# Node-conserving correlation and the Barat–Lichten promotion rule

## Statement

A correlation diagram joins each orbital of a diatomic system at internuclear distance $R\to0$, the united atom, to an orbital at $R\to\infty$, the separated atoms. The results below fix this joining by counting nodal surfaces.

### Conventions

Atomic units are used: lengths are in bohr and energies in hartree. The nuclei A and B are fixed and have charges $Z_A$ and $Z_B$, with $Z=Z_A+Z_B$ and $D=Z_B-Z_A$. Orbital energies omit the nuclear repulsion, which is common to all orbitals at a given $R$. The electron is nonrelativistic and its spin is left aside.

With $r_A$ and $r_B$ the distances of the electron from the nuclei, the prolate spheroidal coordinates are

$$\xi=\frac{r_A+r_B}{R}\ge1,\qquad \eta=\frac{r_A-r_B}{R}\in[-1,1],$$

together with the azimuth $\varphi$ about the axis. Surfaces of constant $\xi$ are ellipsoids and surfaces of constant $\eta$ are sheets of hyperboloids. An orbital has $n_\xi$ nodal surfaces of the first kind, $n_\eta$ of the second, and angular momentum $m$ about the axis.

The quantum numbers $n,l$ belong to the united atom and $n',l'$ to a separated atom. A molecular orbital is named by $n$, $l$ and a letter σ or π for $|m|=0$ or 1, as in 4fσ. It is called promoted when $n>n'$.

A **class** is the set of all orbitals with the same $n_\xi$ and the same $m$. For a level of the separated atom C, whose partner is P, the **promotion number** $s$ is the number of levels of P that belong to the same class and lie strictly lower.

### Premises

For the Coulomb problem:

- **C1.** One electron is bound, with energy $E<0$, by two point charges $Z_A,Z_B\ge0$ with $Z>0$.
- **C2.** The limits $R\to0$ and $R\to\infty$ are taken in the separated differential equations, in suitably stretched coordinates. The eigenvalues and eigenfunctions of each equation are taken to pass, in their order, into those of its limiting form.

For screened shells:

- **S1.** Each separated atom, and the united atom, is described by a central one-electron potential with an attractive Coulomb tail.
- **S2.** A diabatic orbital keeps $m$ and $n_\xi$ at all $R$. At either end of the diagram $n_\xi$ is the number of radial nodes of the atomic orbital.
- **S3.** Each level at either end belongs to one diabatic orbital, and the energy curves of two diabatic orbitals of the same class do not cross.

Premises S2 and S3 define the diabatic diagram. They carry over node conservation and non-crossing within a class from the Coulomb problem. The identification of $n_\xi$ with the number of radial nodes of the separated atom is assumed (Step 6).

### Results

**1. Node conservation.** Under C1, each triple $(n_\xi,n_\eta,m)$ belongs to one bound orbital, whose energy is continuous in $R$. Within a class the energy increases strictly with $n_\eta$ at every $R>0$.

**2. Coulomb correlation.** Under C1 and C2, the united-atom quantum numbers obey

$$n_\xi=n-l-1,\qquad n_\eta=l-|m|. \tag{1}$$

At $R\to\infty$ the orbital tends to a parabolic state $(n_1,n_2,m)$ of one atom or, for equal charges, to the even or odd combination of such states on the two atoms. Here $n'=n_1+n_2+|m|+1$ and

$$n_1=n_\xi,\qquad n_\eta=n_2+s. \tag{2}$$

If the level is degenerate with a partner level of the same class, the two orbitals that tend to this energy have $n_\eta=n_2+s$ and $n_2+s+1$. For equal charges this gives

$$n_1=n_\xi,\qquad n_2=\left\lfloor n_\eta/2\right\rfloor, \tag{3}$$

where $\lfloor x\rfloor$ is the integer part of $x$.

**3. Barat–Lichten rule.** Under S1 to S3, the atomic level $(n',l',m)$ joins the united-atom level with the same $m$ and

$$n-l=n'-l',\qquad l=l'+s,\qquad n=n'+s. \tag{4}$$

For a degenerate pair in one class, the two orbitals follow from $s$ and $s+1$.

Let the levels of each class alternate in the order B, A, B, A, … from the bottom. Then the shells with $n'=1$ and 2 correlate as follows.

| Atomic level | Class $(n_\xi,\lvert m\rvert)$ | Level on B joins | Level on A joins |
|---|---|---|---|
| 1s | (0, 0) | 1sσ | 2pσ |
| 2s | (1, 0) | 2sσ | 3pσ |
| 2p, $m=0$ | (0, 0) | 3dσ | 4fσ |
| 2p, $m=\pm1$ | (0, 1) | 2pπ | 3dπ |

For identical atoms both orbitals of a row arise from the common atomic level.

**4. Level swapping.** Let a level of A and a level of B exchange their order, while each keeps its order relative to all other levels of its class. If the two belong to the same class, they exchange their united-atom orbitals. If they belong to different classes, both keep their united-atom orbitals.

## Proof

### Step 1. Separation of the Coulomb problem

Place A at $z=-R/2$ and B at $z=R/2$, so that A lies at $\eta=-1$ and B at $\eta=1$. The definitions give $r_A=R(\xi+\eta)/2$ and $r_B=R(\xi-\eta)/2$. The potential energy is therefore

$$V=-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}=-\frac{2}{R}\,\frac{Z\xi+D\eta}{\xi^2-\eta^2}.$$

The coordinates are orthogonal, with scale factors

$$h_\xi=\frac R2\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\quad h_\eta=\frac R2\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}},\quad h_\varphi=\frac R2\sqrt{(\xi^2-1)(1-\eta^2)}.$$

Using $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$ in the azimuthal term, the Laplacian becomes

$$\nabla^2=\frac{4}{R^2(\xi^2-\eta^2)}\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta+\left(\frac1{\xi^2-1}+\frac1{1-\eta^2}\right)\partial_\varphi^2\right].$$

Insert $\psi=X(\xi)Y(\eta)e^{im\varphi}$ into $\nabla^2\psi+2(E-V)\psi=0$ and multiply by $R^2(\xi^2-\eta^2)/(4\psi)$. Define

$$\kappa=\sqrt{-2E},\qquad p=\kappa R/2.$$

The energy term becomes $-p^2(\xi^2-1)-p^2(1-\eta^2)$ and the potential term becomes $RZ\xi+RD\eta$. The equation is now a function of $\xi$ plus a function of $\eta$ with sum zero, so the two are constants, $\lambda$ and $-\lambda$:

$$\frac{d}{d\xi}\left[(\xi^2-1)\frac{dX}{d\xi}\right]+\left[-p^2(\xi^2-1)+RZ\xi-\frac{m^2}{\xi^2-1}-\lambda\right]X=0, \tag{5}$$

$$\frac{d}{d\eta}\left[(1-\eta^2)\frac{dY}{d\eta}\right]+\left[-p^2(1-\eta^2)+RD\eta-\frac{m^2}{1-\eta^2}+\lambda\right]Y=0. \tag{6}$$

The function $Y$ must be finite at $\eta=\pm1$, and $X$ must be finite at $\xi=1$ and vanish at infinity.

The eigenfunctions of (6) at a given $p$ form a complete set. Any bound state of that energy and that $m$ can be expanded in them, and each coefficient then obeys (5). The product solutions therefore span all bound states.

### Step 2. Node numbers and the order within a class

Fix $R$, $m$ and $p>0$, and regard (5) and (6) as two Sturm–Liouville problems for $\lambda$. Both spectra are discrete: (6) is the associated Legendre equation with a bounded potential added, and in (5) the term $p^2(\xi^2-1)$ confines $X$. By Sturm's oscillation theorem the eigenvalues are simple and are ordered by the number of interior zeros of the eigenfunction.

Let $\mu_q(p)$ be the value of $\lambda$ for which $Y$ has $q$ zeros, and $\nu_k(p)$ the value for which $X$ has $k$ zeros. Since $\lambda$ enters the two equations with opposite signs,

$$\mu_0<\mu_1<\mu_2<\dots,\qquad \nu_0>\nu_1>\nu_2>\dots$$

An orbital with $n_\xi=k$ and $n_\eta=q$ exists when both equations have the same $\lambda$, that is, at a zero of

$$G_{kq}(p)=\nu_k(p)-\mu_q(p).$$

The Hellmann–Feynman theorem, applied to each equation with its normalised eigenfunction, gives

$$\frac{\partial\mu_q}{\partial(p^2)}=\langle1-\eta^2\rangle>0,\qquad \frac{\partial\nu_k}{\partial(p^2)}=-\langle\xi^2-1\rangle<0.$$

Hence $G_{kq}$ decreases strictly with $p$ and has at most one zero.

A zero exists because $G_{kq}$ changes sign. As $p\to0$, $\mu_q$ stays finite, while the effective potential $p^2(\xi^2-1)-RZ\xi$ of (5) forms a well whose depth grows as $R^2Z^2/(4p^2)$. Trial functions stretched with this well keep the derivative term bounded, so the variational principle gives $\nu_k\to+\infty$. As $p\to\infty$, the term $p^2(1-\eta^2)$ squeezes $Y$ towards the end points and drives $\mu_q$ to $+\infty$, while $\nu_k$ decreases.

Each triple $(k,q,m)$ thus has one root $p$ and one energy $E=-2p^2/R^2$. Simple eigenvalues depend smoothly on $R$ and $p$, and $\partial G_{kq}/\partial p\ne0$. By the implicit function theorem the root is a continuous function of $R$, and along this curve the node numbers are $k$ and $q$ by construction.

Finally, $\mu_{q+1}>\mu_q$ implies $G_{k,q+1}<G_{kq}$ at every $p$. Both functions decrease, so the zero of $G_{k,q+1}$ lies at smaller $p$, which means higher energy:

$$E_{k,q+1,m}(R)>E_{k,q,m}(R). \tag{7}$$

This proves Result 1. It follows that $n_\eta$ equals the number of orbitals of the same class that lie lower, at any $R$.

### Step 3. The united atom

Let $r$ and $\theta$ be polar coordinates about the midpoint of the nuclei. As $R\to0$ at fixed $r$ and $E$, one has $R\xi/2\to r$, $\eta\to\cos\theta$, $p\to0$ and $RD\to0$.

Equation (6) becomes the associated Legendre equation. Its finite solutions are $Y=P_l^{|m|}(\eta)$ with $\lambda=l(l+1)$ and $l\ge|m|$. They have $l-|m|$ zeros between $-1$ and 1, so $n_\eta=l-|m|$.

In (5) put $\xi=2r/R$. Then $p^2(\xi^2-1)\to\kappa^2r^2$, $RZ\xi=2Zr$, and the term in $m^2$ tends to zero:

$$\frac{d}{dr}\left(r^2\frac{dX}{dr}\right)+\left[-\kappa^2r^2+2Zr-l(l+1)\right]X=0.$$

This is the radial equation of a hydrogen-like atom of charge $Z$. Its bound solutions are

$$X=r^le^{-\kappa r}L^{2l+1}_{n-l-1}(2\kappa r),\qquad \kappa=Z/n,$$

where $L^a_j$ is the associated Laguerre polynomial of degree $j$, which has $j$ positive zeros. Therefore $n_\xi=n-l-1$, and (1) is proved.

### Step 4. The separated atoms

As $R\to\infty$, an electron at a finite distance from one nucleus has $\xi$ near 1 and $\eta$ near $-1$ or $1$. Introduce the stretched coordinates

$$u=R(\xi-1),\qquad v=R(1+\eta)\ \text{near A},\qquad v=R(1-\eta)\ \text{near B}.$$

Let $z_C$ be the axial coordinate measured from the nucleus C towards its partner. Then $r_P\to R-z_C$, so that $u\to r_C-z_C$ and $v\to r_C+z_C$. These are the parabolic coordinates of atom C.

To leading order $\xi^2-1=2u/R$ and $1-\eta^2=2v/R$. Divide (5) and (6) by $2R$ and let $R\to\infty$ with $\lambda/R$ finite. Both equations take the form

$$\frac{d}{dx}\left(x\frac{df}{dx}\right)+\left(\beta-\frac{\kappa^2x}{4}-\frac{m^2}{4x}\right)f=0, \tag{8}$$

with $x=u$ or $v$. The constant $\beta$ is

$$\beta_1=\tfrac12\left(Z-\frac\lambda R\right)\ \text{for } X,\qquad \beta_2=\tfrac12\left(\frac\lambda R\mp D\right)\ \text{for } Y,$$

with the upper sign near A and the lower sign near B. Adding them removes $\lambda$:

$$\beta_1+\beta_2=\tfrac12(Z\mp D)=Z_C. \tag{9}$$

The substitution $f=x^{|m|/2}e^{-\kappa x/2}w(t)$ with $t=\kappa x$ turns (8) into Laguerre's equation,

$$t\,w''+(|m|+1-t)\,w'+\left(\frac\beta\kappa-\frac{|m|+1}{2}\right)w=0.$$

The function $f$ is finite at the origin and decays at infinity when the last bracket is a non-negative integer $j$. Then $w=L_j^{|m|}(t)$, and $f$ has $j$ zeros. Calling this integer $n_1$ for $X$ and $n_2$ for $Y$ gives

$$\beta_1=\kappa\left(n_1+\frac{|m|+1}{2}\right),\qquad \beta_2=\kappa\left(n_2+\frac{|m|+1}{2}\right).$$

Insertion into (9) yields

$$\kappa=\frac{Z_C}{n'},\qquad E=-\frac{Z_C^2}{2n'^2},\qquad n'=n_1+n_2+|m|+1. \tag{10}$$

Equation (5) has a single well, at $\xi=1$. By C2 its eigenfunction with $n_\xi$ zeros passes into the solution of (8) with the same number of zeros, so $n_1=n_\xi$.

Equation (6) has two wells, at $\eta=-1$ and $\eta=1$. Between them the barrier $p^2(1-\eta^2)$ grows as $R^2$, whereas $\lambda$ and $RD\eta$ grow as $R$. The wells decouple, and the spectrum of (6) becomes the union of the two ladders $n_2=0,1,2,\dots$, one on each atom. The number $n_2$ counts the zeros within the occupied well, while $n_\eta$ counts those on the whole interval.

### Step 5. Counting the levels of a class

Fix $n_1$ and $m$. By (10), the limiting energies of this class form one ladder on A and one on B, each rising with $n_2$. By (7), the orbitals $n_\eta=0,1,2,\dots$ take these energies in ascending order.

Consider the level $n_2$ of atom C. Below it lie $n_2$ levels of its own ladder and, by definition, $s$ levels of the partner's ladder. If no partner level coincides with it, its position in the class is $n_\eta=n_2+s$. If one does, the degenerate pair fills the two consecutive positions $n_2+s$ and $n_2+s+1$. This proves (2).

The number $s$ follows from the charges. The level $j$ of the partner's ladder has principal quantum number $n'-n_2+j$, and it lies lower when

$$\frac{Z_P}{n'-n_2+j}>\frac{Z_C}{n'},\qquad\text{that is,}\qquad j<n_2+n'\,\frac{Z_P-Z_C}{Z_C}.$$

Counting the integers $j\ge0$ that satisfy this inequality gives

$$s=\max\left(0,\left\lceil n_2+n'\,\frac{Z_P-Z_C}{Z_C}\right\rceil\right), \tag{11}$$

where $\lceil x\rceil$ is the smallest integer not less than $x$. If no partner level of the same class coincides with the level, (1) and (2) give $n=n_\xi+n_\eta+|m|+1=n'+s$, so $s$ is the rise of the principal quantum number. For a degenerate pair the rise is $s$ for the lower orbital and $s+1$ for the upper one.

**Equal charges.** Here $s=n_2$ and every level is degenerate with its counterpart on the other atom. The pair has $n_\eta=2n_2$ and $2n_2+1$, which proves (3).

With $D=0$, equation (6) is even in $\eta$, so $Y$ has the parity $(-1)^{n_\eta}$. Inversion through the midpoint sends $\eta$ to $-\eta$ and $\varphi$ to $\varphi+\pi$. It multiplies $\psi$ by $(-1)^{n_\eta+|m|}=(-1)^l$, so each pair consists of one even (g) and one odd (u) orbital.

**Slightly unequal charges.** Let $Z_B>Z_A$ and

$$n'<\frac{Z_A}{Z_B-Z_A}. \tag{12}$$

The term added to $n_2$ in (11) then lies between $-1$ and 0 for a level on B, and between 0 and 1 for a level on A. Hence $s=n_2$ on B and $s=n_2+1$ on A. The levels alternate, with even $n_\eta$ on the larger charge and odd $n_\eta$ on the smaller, and (3) continues to hold.

### Step 6. Node numbers of a spherical atomic orbital

A screened atom has levels labelled by $l'$, whereas Step 4 uses $n_1$ and $n_2$. The two sets of labels are connected by the special case $Z_P=0$, in which the second centre is an empty focus of the coordinate system.

The Hamiltonian is then that of atom C for every $R$, and the energy is constant along each curve. As $R$ grows from zero to infinity, the product solution changes continuously within one shell, from the spherical orbital $(n',l',m)$ of Step 3 to the parabolic orbital $(n_1,n_2,m)$ of Step 4. Equation (11) gives $s=0$, so (1) and (2) reduce to

$$n_1=n_\xi=n'-l'-1,\qquad n_2=n_\eta=l'-|m|. \tag{13}$$

The nodal spheres of the atomic orbital thus deform into ellipsoids and then into paraboloids of constant $u$, with their number unchanged. Premise S2 adopts this identification of $n_\xi$ with the number of radial nodes for the screened atom.

### Step 7. Screened shells

By S2 the number of radial nodes is the same at both ends of a diabatic curve. Thus $n-l-1=n'-l'-1$, which is the first relation in (4).

To find $l$, the order of the levels within a class is needed. In a central potential, $l$ enters the radial equation through the term $l(l+1)/(2r^2)$. Treat $l$ as a continuous parameter and follow the level $\varepsilon$ with a fixed number of radial nodes. The Hellmann–Feynman theorem gives

$$\frac{\partial\varepsilon}{\partial l}=\left(l+\tfrac12\right)\left\langle r^{-2}\right\rangle>0.$$

By S1, the members of a class on any one atom therefore rise in the order $l=|m|,|m|+1,\dots$ For example, the class (0, 0) runs 1s, 2p, 3d, 4f, and the class (1, 0) runs 2s, 3p, 4d.

In the united atom, the level $l$ has $l-|m|$ members of its class below it. In the separated atoms, the level $l'$ has $l'-|m|$ members below it on its own atom and $s$ on the partner. By S3 the position within the class is the same at both ends:

$$l-|m|=l'-|m|+s.$$

Hence $l=l'+s$, and the conservation of $n-l$ gives $n=n'+s$. A degenerate pair fills two consecutive positions, as in Step 5. This proves (4).

In the alternating order B, A, B, A, … a level on B has $s=l'-|m|$ and a level on A has $s=l'-|m|+1$. For identical atoms the same two values belong to the degenerate pair. The rows of the table follow:

- For 1s, $s=0$ and 1 give $(n,l)=(1,0)$ and $(2,1)$: 1sσ and 2pσ.
- For 2s, $s=0$ and 1 give $(2,0)$ and $(3,1)$: 2sσ and 3pσ.
- For 2p with $m=0$, $s=1$ and 2 give $(3,2)$ and $(4,3)$: 3dσ and 4fσ.
- For 2p with $m=\pm1$, $s=0$ and 1 give $(2,1)$ and $(3,2)$: 2pπ and 3dπ.

This completes Result 3.

### Step 8. Level swapping

Let a change of the atomic potentials reverse the order of one level of A and one level of B, while each keeps its order relative to all other levels of its class.

If the two belong to the same class, they are neighbours in it. The level that moves up gains one lower partner level, so its $s$ rises by one, and the $s$ of the other falls by one. They exchange their positions in the class and, by (4), their united-atom orbitals.

If they belong to different classes, neither is counted in the promotion number of the other. Both values of $s$ are unchanged, and so are both united-atom orbitals. This proves Result 4.

## Numerical illustration: a model of Na + Mg

Take A to be sodium, with $Z_A$ = 11, and B to be magnesium, with $Z_B$ = 12. The united atom has $Z$ = 23. For the bare nuclei, (12) guarantees the alternating order for $n'$ below 11, so the shells with $n'=1$ and 2 follow the table of Result 3.

For the screened atoms assume the model potential

$$V_C(r)=-\frac{Q+(Z_C-Q)\,e^{-r/d}}{r},$$

with an assumed screening length $d$ = 0.5 bohr for both atoms. It tends to $-Z_C/r$ near the nucleus and to $-Q/r$ far away, so it satisfies S1. The value $Q$ = 1 represents a neutral atom and $Q$ = 3 a doubly charged ion. The energies and correlations that follow are those of this model.

Two pairs are compared, Na + Mg and Na²⁺ + Mg. In the first, the Mg potential is the lower one at every $r$, so by the variational principle each Mg level lies below the Na level of the same name. In the second, the Mg potential is lower for $r$ below 0.203 bohr and higher beyond that radius, so the order has to be computed for each shell.

The levels are found by the Rayleigh–Ritz method. The radial function multiplied by $r$ is expanded in 16 normalised functions proportional to $r^{l'+1}e^{-\zeta_ir}$, where $\zeta_i=\zeta_0g^{2i}$ for $i=0,\dots,15$, with $\zeta_0$ = 0.07 per bohr and $g$ = 1.25. With $b=\zeta_i+\zeta_j$ and $N=2l'+2$, the overlap and Hamiltonian matrices are

$$S_{ij}=\left(\frac{2\sqrt{\zeta_i\zeta_j}}{b}\right)^{N+1},$$

$$H_{ij}=S_{ij}\left\{\frac{\zeta_i\zeta_j}{2}-\frac bN\left[Q+(Z_C-Q)\left(\frac{b}{b+1/d}\right)^N\right]\right\}.$$

The roots of $\det(H-\varepsilon S)=0$ are the following energies, in hartree.

| Level | $n_\xi$ | Model Mg | Model Na | Model Na²⁺ |
|---|---|---|---|---|
| 1s | 0 | −52.5 | −43.0 | −46.5 |
| 2p | 0 | −3.34 | −2.30 | −4.74 |
| 3d | 0 | −0.0560 | −0.0559 | −0.588 |
| 2s | 1 | −4.27 | −3.15 | −5.44 |
| 3p | 1 | −0.137 | −0.126 | −0.937 |

In both pairs the 3d levels lie above both 2p levels and the 3p levels above both 2s levels. By Step 7 the further members of these classes lie higher still, so no level with $n'\ge3$ contributes to $s$ for the shells $n'=1$ and 2. Counting the lower partner levels of each class and applying (4) gives the correlations.

| Atomic level | $s$ in Na + Mg | Orbital | $s$ in Na²⁺ + Mg | Orbital |
|---|---|---|---|---|
| Mg 1s | 0 | 1sσ | 0 | 1sσ |
| Na 1s | 1 | 2pσ | 1 | 2pσ |
| Mg 2s | 0 | 2sσ | 1 | 3pσ |
| Na 2s | 1 | 3pσ | 0 | 2sσ |
| Mg 2p, $m=0$ | 1 | 3dσ | 2 | 4fσ |
| Na 2p, $m=0$ | 2 | 4fσ | 1 | 3dσ |
| Mg 2p, $m=\pm1$ | 0 | 2pπ | 1 | 3dπ |
| Na 2p, $m=\pm1$ | 1 | 3dπ | 0 | 2pπ |

**Swapping between classes.** For two identical model Na atoms, both 2s levels lie below both 2p levels. In Na + Mg the Mg 2p level lies 0.19 hartree below the Na 2s level. These two levels have different $n_\xi$, so the swap changes no promotion number, and the neutral pair follows the table of Result 3.

**Swapping within a class.** In Na + Mg the sodium 2p level lies 1.04 hartree above the magnesium 2p level, and in Na²⁺ + Mg it lies 1.40 hartree below it. The 2s levels reverse their order too, while the 1s levels keep theirs. Each 2s and 2p level keeps its order relative to the levels of its class with $n'\ne2$, so by Result 4 the two atoms exchange all their united-atom orbitals of the shell $n'=2$. The orbital 4fσ, promoted by two units, starts from sodium 2p in the model pair Na + Mg and from magnesium 2p in the model pair Na²⁺ + Mg.

The level swapping of Step 8 is traced in the plot, where the 2s and 2p levels of model sodium fall past the fixed levels of neutral magnesium as $Q$ rises continuously from 1 (Na) to 3 (Na²⁺) at $d$ = 0.5 bohr. Where 2s crosses 2s, or 2p crosses 2p of the same $m$, the two levels belong to one class and exchange their united-atom orbitals. At the two crossings of a 2s with a 2p level the classes differ, and no promotion number changes.

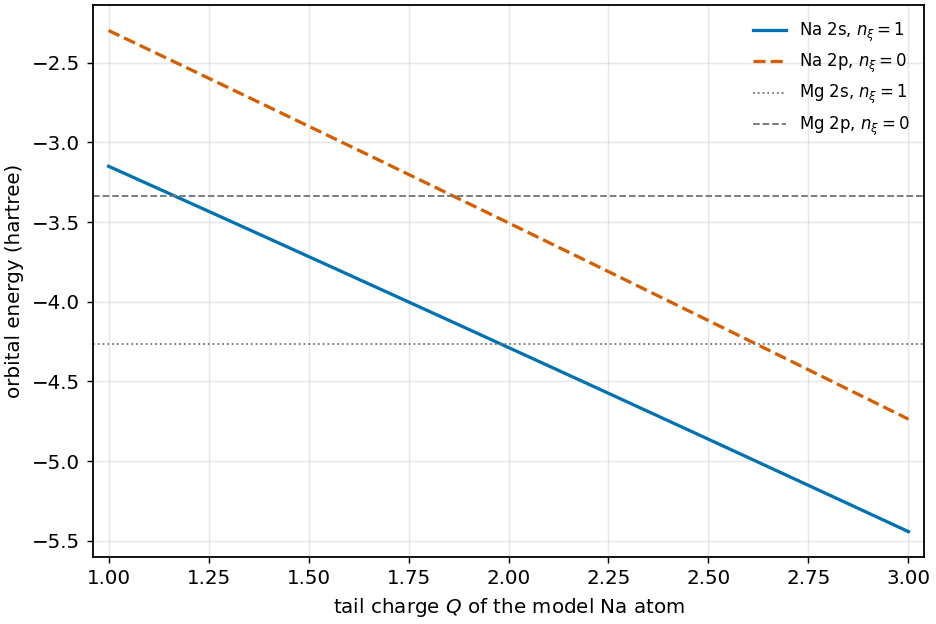

